# The compressed Thomas–Fermi atom in two cells

## Premises

I want the cold pressure of iron in the core of a massive rocky exoplanet. I model each atom as an isolated neutral sphere of radius $R$ and volume $\Omega=4\pi R^3/3$, with a fixed point nucleus of charge $Z$ at the centre and $Z$ electrons inside. The electrons are nonrelativistic and at zero temperature. They have the local kinetic energy of an ideal Fermi gas with two spin states and interact by classical electrostatics, without exchange or correlation. All numbers below belong to this model.

I use Hartree atomic units and write

$$K=\tfrac15(3\pi^2)^{2/3}.$$

A gas of density $n$ has kinetic energy density $\tfrac32Kn^{5/3}$, Fermi energy $\varepsilon=\tfrac52Kn^{2/3}$ and pressure $Kn^{5/3}$. The energy of the sphere is $E=T+V$, with $T$ the kinetic and $V$ the whole Coulomb energy, and its pressure is $P=-dE/d\Omega$ at fixed $Z$. The mean density is $\bar n=Z/\Omega$, and $P_0=K\bar n^{5/3}$ is the pressure without Coulomb forces.

Let $v(r)$ be the electrostatic potential, with $v(R)=0$, and $\mu$ the Fermi energy at the wall. I define the screening function $\phi$ by

$$\mu+v(r)=\frac{Z\phi(x)}{r},\qquad r=bx,\qquad b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}Z^{-1/3}.$$

By Gauss's law the net charge inside $r$ is $-r^2v'(r)=Z(\phi-x\phi')$. At the wall, $x_0=R/b$, neutrality therefore reads

$$\phi'(x_0)=\frac{\phi(x_0)}{x_0}.\tag{1}$$

## One cell

First I spread the electrons uniformly. The number inside $r$ is $q=Zr^3/R^3$, and building the cloud outward gives

$$V=-\int_0^Z\frac{Z-q}{r}\,dq=-\frac{9Z^2}{10R}.$$

With $T=\tfrac32P_0\Omega$, differentiation gives

$$P=K\bar n^{5/3}-\frac{3}{10}\frac{Z\bar n}{R}=K\bar n^{5/3}-\frac{3}{10}\left(\frac{4\pi}{3}\right)^{1/3}Z^{2/3}\bar n^{4/3}.\tag{2}$$

This is smaller than the kinetic pressure of the gas at the wall, which here is $P_0$. For the two to agree, the wall density must be able to differ from the mean. That takes at least two cells.

## Two cells and one movable shell

I divide the sphere by a movable partition at radius $a$ and make two assumptions.

1. For the kinetic energy, a fixed number $\eta Z$ of electrons fills the inner volume $\Omega_1=4\pi a^3/3$ uniformly. The other $(1-\eta)Z$ fill $\Omega_2=\Omega-\Omega_1$ uniformly.
2. For the Coulomb energy, the whole electron charge sits on the partition as a thin shell. Its attraction to the nucleus is $-Z^2/a$ and its self-energy is $Z^2/2a$.

With cell densities $n_1,n_2$ and cell pressures $p_i=Kn_i^{5/3}$, the energy is

$$E(a,\Omega)=\tfrac32\left(p_1\Omega_1+p_2\Omega_2\right)-\frac{Z^2}{2a}.\tag{3}$$

The two densities are equal when $a=\eta^{1/3}R$. I fix $\eta$ by requiring the Coulomb energy of that configuration to equal the $-9Z^2/10R$ of the uniform cloud:

$$\eta=(5/9)^3.$$

The inner cell then holds a fraction 0.171 of the electrons, and $a$ is the single variable left.

Setting $\partial E/\partial a=0$ balances the pressure difference against the electric stress on the shell:

$$p_1-p_2=\frac{Z^2}{8\pi a^4}.\tag{4}$$

Since $p_1\propto a^{-5}$, there is one radius $a_*$ at which $p_1$ alone balances the stress. I use it as the scale:

$$a_*=8\pi K\left(\frac{3\eta}{4\pi}\right)^{5/3}Z^{-1/3},\qquad p_*=\frac{Z^2}{8\pi a_*^4},\qquad y=\frac{a}{a_*}.$$

Then $p_1=p_*y^{-5}$, and (4) gives $p_2=p_1(1-y)$, so $n_2/n_1=(1-y)^{3/5}$. The ratio of the cell volumes follows from their electron numbers, and the solution for $0<y<1$ is

$$p_2=p_*\frac{1-y}{y^5},\qquad \Omega=\frac{4\pi a_*^3}{3}\,y^3\left[1+\frac{1-\eta}{\eta}(1-y)^{-3/5}\right].\tag{5}$$

The volume rises monotonically from zero to infinity with $y$, so each $\Omega$ has one stationary point. It is the minimum, because (3) tends to $+\infty$ both as $a\to0$ and as $a\to R$.

### What the solution gives

**Wall condition.** Outside the shell $v=0$. There $\phi=\mu r/Z$ is a straight line through the origin, which satisfies (1).

**Wall pressure.** At the minimum I may differentiate (3) at fixed $a$. The volume then enters through the outer cell alone, and

$$P=p_2=Kn_2^{5/3}.$$

So (5) is the equation of state in parametric form. The Coulomb forces act on the pressure by lowering the density at the wall.

**Virial relation.** From (3), $2T=3(p_1\Omega_1+p_2\Omega_2)$. From (4), $V=-Z^2/2a=-3\Omega_1(p_1-p_2)$. The inner pressure cancels in the sum:

$$2T+V=3p_2(\Omega_1+\Omega_2)=3P\Omega.$$

**Scaling.** Since $a_*^3\propto1/Z$, the parameter $y$ is a function of $Z\Omega$. Since $p_*\propto Z^{10/3}$, the pressure is $Z^{10/3}$ times a function of $Z\Omega$.

**High density.** Dividing $n_2$ by the mean density gives

$$\frac{P}{P_0}=\left[1-\eta+\eta(1-y)^{3/5}\right]^{5/3}=1-\eta y+O(y^2).\tag{6}$$

As $y\to0$, $P_0/p_1\to1$ and $a/R\to\eta^{1/3}$. With $p_1y=Z^2/8\pi a^4$, the leading correction is

$$P_0-P\simeq\frac{\eta Z^2}{8\pi a^4}\simeq\frac{Z\bar n}{6\eta^{1/3}R}=\frac{3}{10}\frac{Z\bar n}{R}.$$

This is the second term of (2). Its powers of $Z$ and $\bar n$ hold for any $\eta$, and its coefficient follows from my choice of $\eta$.

**Low density.** As $y\to1$, the ratio (6) falls to $(1-\eta)^{5/3}$, which is 0.731. The outer cell keeps a fixed number of electrons in a growing volume, so $P\propto R^{-5}$.

## The general statement

Now I let $n(r)$ be any nonnegative density in the sphere that integrates to $Z$, and minimise

$$E[n]=\tfrac32K\int n^{5/3}\,d^3r-Z\int\frac{n}{r}\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

I take as a premise that a minimiser exists for each $R$. The functional is strictly convex, so the minimiser is unique and hence spherical. Where $n>0$, stationarity gives $\tfrac52Kn^{2/3}=\mu+v$, with $\mu$ the Lagrange multiplier. Poisson's equation, $\nabla^2v=4\pi n$ for $r>0$, becomes

$$\phi''=\frac{\phi^{3/2}}{\sqrt x},\qquad\phi(0)=1,\tag{7}$$

with (1) at the wall. The enclosed net charge is nonnegative, so $\mu+v$ does not increase outward. If it reached zero in the sphere, there would be no electrons farther out, and neutrality would give $\phi=\phi'=0$ at that point. Equation (7) would then force $\phi$ to vanish throughout, against $\phi(0)=1$. Hence $n(R)>0$, and $\mu$ is the Fermi energy at the wall.

**Wall pressure.** I enlarge the sphere by $d\Omega$ and fill the new layer at density $n(R)$. Its kinetic energy is $\tfrac32Kn(R)^{5/3}d\Omega$, and its potential energy vanishes to first order because $v(R)=0$. Taking those electrons from the interior changes the energy by $-\mu n(R)\,d\Omega=-\tfrac52Kn(R)^{5/3}d\Omega$. Any further rearrangement is of second order by stationarity, so

$$P=\tfrac15(3\pi^2)^{2/3}\,n(R)^{5/3}.\tag{8}$$

**Virial relation.** The density $\lambda^3n(\lambda r)$ fills the volume $\Omega/\lambda^3$ and has energy $\lambda^2T+\lambda V$. By stationarity this agrees with the minimum for that volume to first order in $\lambda-1$. Differentiating at $\lambda=1$ gives

$$2T+V=3P\Omega.\tag{9}$$

**Scaling.** Substituting $n(r)=Z^2\tilde n(Z^{1/3}r)$ normalises $\tilde n$ to one in the volume $Z\Omega$ and multiplies each of the three energy terms by $Z^{7/3}$. Thus $E=Z^{7/3}e(Z\Omega)$ with one function $e$ for all $Z$, and

$$P=Z^{10/3}f(Z\Omega),\qquad f=-e'.\tag{10}$$

The two-cell model obeys (1), (8), (9) and (10) exactly at every volume, with its own function $f$ given by (5).

## Both limits of the continuum

To compare the two functions $f$, I start from the wall. Put $s=r/R$, $u(s)=\phi(x)/\phi(x_0)$ and $\kappa=[x_0^3\phi(x_0)]^{1/2}$. Equation (1) becomes $u(1)=u'(1)=1$, and integrating (7) twice gives

$$u(s)=s+\kappa\int_s^1(t-s)\,\frac{u(t)^{3/2}}{\sqrt t}\,dt.\tag{11}$$

The condition $\phi(0)=1$ fixes the radius, the electron count fixes the mean density, and (8) fixes the pressure:

$$x_0^3=\kappa^2u(0),\qquad\frac{\bar n}{n(R)}=\frac{3u(0)}{\kappa},\qquad P=\frac{1}{15\pi^2}\left(\frac{3\pi\kappa}{8}\right)^5\frac{1}{R^{10}}.\tag{12}$$

Iterating (11) from $u=s$ produces functions that grow with $\kappa$ at each $s<1$. So $u(0)$ and $x_0$ increase with $\kappa$, and $\kappa$ is an increasing function of $x_0$.

**High density** means $\kappa\to0$. One iteration gives

$$u=s+\kappa\left(\frac13-\frac s2+\frac{s^3}{6}\right)+o(\kappa),$$

and a second gives $u(0)=\kappa/3+\kappa^2/20+o(\kappa^2)$. Hence $\bar n/n(R)\simeq1+3\kappa/20$ and $P\simeq P_0(1-\kappa/4)$. To leading order $\kappa=8R^2(3\pi^2\bar n)^{1/3}/3\pi$, which makes $P_0\kappa/4=3Z\bar n/10R$. Equation (2) therefore gives the first two terms of the continuum pressure, and the two-cell model shares both.

**Low density** means $x_0\to\infty$, and here I need a bound on $\kappa$. For $\tfrac12\le s\le1$, replacing the first term of (11) by $\tfrac12$ and $1/\sqrt t$ by one lowers the right side. So $u\ge w$, where $w''=\kappa w^{3/2}$, $w(1)=\tfrac12$ and $w'(1)=0$. The first integral is $w'^2=\tfrac45\kappa\,(w^{5/2}-2^{-5/2})$. It shows that $w$ diverges at a distance $\ell/\sqrt\kappa$ from the wall, with

$$\ell=\int_{1/2}^\infty\frac{dw}{\sqrt{\tfrac45\left(w^{5/2}-2^{-5/2}\right)}}=\frac{2^{1/4}}{\sqrt5}\,B\!\left(\tfrac1{10},\tfrac12\right),$$

where $B$ is Euler's beta function. Because $u$ is finite, this distance is at least $\tfrac12$, so $\kappa$ cannot exceed $4\ell^2$, which is 145. Being increasing and bounded, $\kappa$ tends to a finite limit $\kappa_\infty$ that does not depend on $Z$. By (12),

$$P\simeq\frac{1}{15\pi^2}\left(\frac{3\pi\kappa_\infty}{8}\right)^5R^{-10}\qquad(R\to\infty).$$

The two-cell exponent differs from this one, and a chain of cells shows what it lacks. Let shell $k$, at radius $r_k$, lie between cells $k$ and $k+1$ and reduce the enclosed net charge from $z_{k-1}$ to $z_k$. The balance (4) becomes

$$p_k-p_{k+1}=\frac{z_{k-1}^2-z_k^2}{8\pi r_k^4}.$$

I look for a self-similar chain, with radii in geometric progression and with both $z_k$ and the cell populations proportional to $r_k^{-\nu}$. The left side scales as $r_k^{-5(\nu+3)/3}$ and the right side as $r_k^{-(2\nu+4)}$. They match for $\nu=3$, which gives $p_k\propto r_k^{-10}$. The tenth power thus goes with an outer population that falls as the inverse cube of the radius, whereas my outer cell has a fixed population.

## Numbers for iron

I take $Z$ = 26 and an atomic mass $M$ = 55.845 amu, so the mass density is $\rho=M/\Omega$. One atomic unit of pressure is 2.94 × 10⁴ GPa. The length scales are $b$ = 0.299 bohr and $a_*$ = 0.0790 bohr.

For the continuum I choose three values of $\kappa$ and march (11) inward with the trapezoidal rule in $\sqrt t$. I use 8, 12 and 16 steps and extrapolate $u(0)$ to zero step as a quadratic in the squared step length. Equation (12) then gives $R$ and the Thomas–Fermi pressure $P_{\rm TF}$. As a check, $T$ and $V$ integrated on the 8-step and 16-step grids at $\kappa$ = 1 and extrapolated give $(2T+V)/3P\Omega$ = 1.0003.

At each radius I solve (5) for $y$ and evaluate (6). The last three columns are pressures divided by $P_0$.

| $\kappa$ | $R$ (bohr) | $\rho$ (g/cm³) | $P_{\rm TF}$ (GPa) | Continuum | Two cells | Two terms, (2) |
|---|---|---|---|---|---|---|
| 6 | 2.04 | 17.6 | 2830 | 0.084 | 0.731 | -1.46 |
| 3 | 0.761 | 339 | 1.68 × 10⁶ | 0.364 | 0.732 | 0.082 |
| 1 | 0.219 | 1.42 × 10⁴ | 1.75 × 10⁹ | 0.753 | 0.780 | 0.735 |

In the densest row the two-cell pressure lies 3.6 percent above the continuum value, and (2) lies 2.3 percent below it.

As $\kappa$ grows from near zero to 6, the density of iron ($Z$ = 26) falls to 17.6 g/cm³, and the plot follows the three pressures, divided by $P_0$, over this range. All three start along the same line, $1-\kappa/4$. The two-cell ratio then levels off at $(1-\eta)^{5/3}$ = 0.731, while the continuum ratio keeps falling and (2) passes through zero.

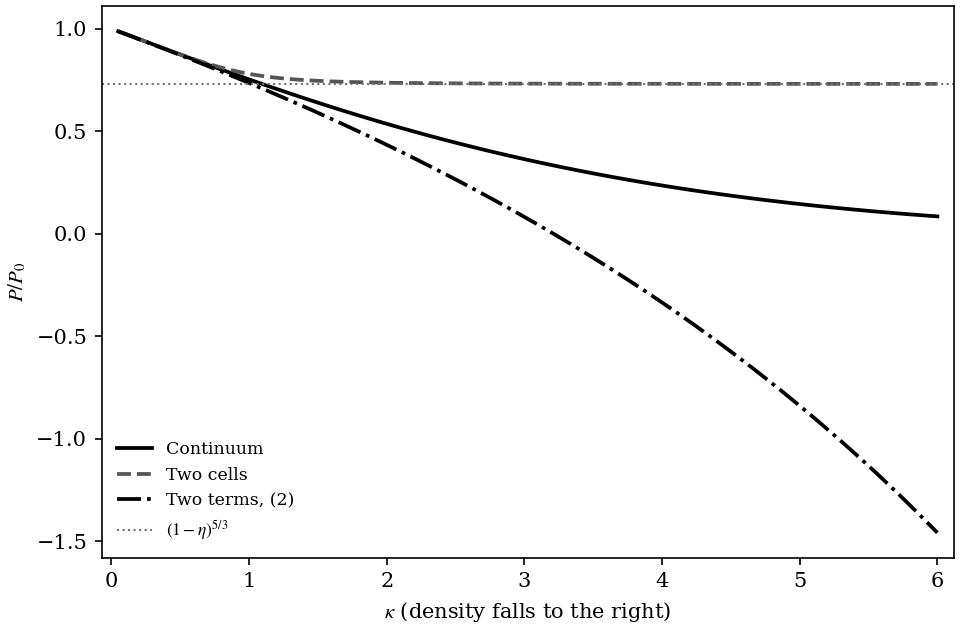

I take the first row as the state of the planet's core. There the continuum pressure is 2830 GPa, while (2) is negative. The two terms of (2) cancel at

$$\bar n=\frac{4\pi}{3}\left(\frac{3}{10K}\right)^3Z^2,$$

which for iron is 262 g/cm³, above the chosen core density. The two-cell pressure stays positive, because it is the kinetic pressure at the wall, but in the core it is 8.7 times the continuum value. By (8), that factor comes entirely from the wall density. The continuum lowers $n(R)$ to 0.227 of the mean, whereas the fixed population of the outer cell keeps $n_2/\bar n$ above $1-\eta$ = 0.829.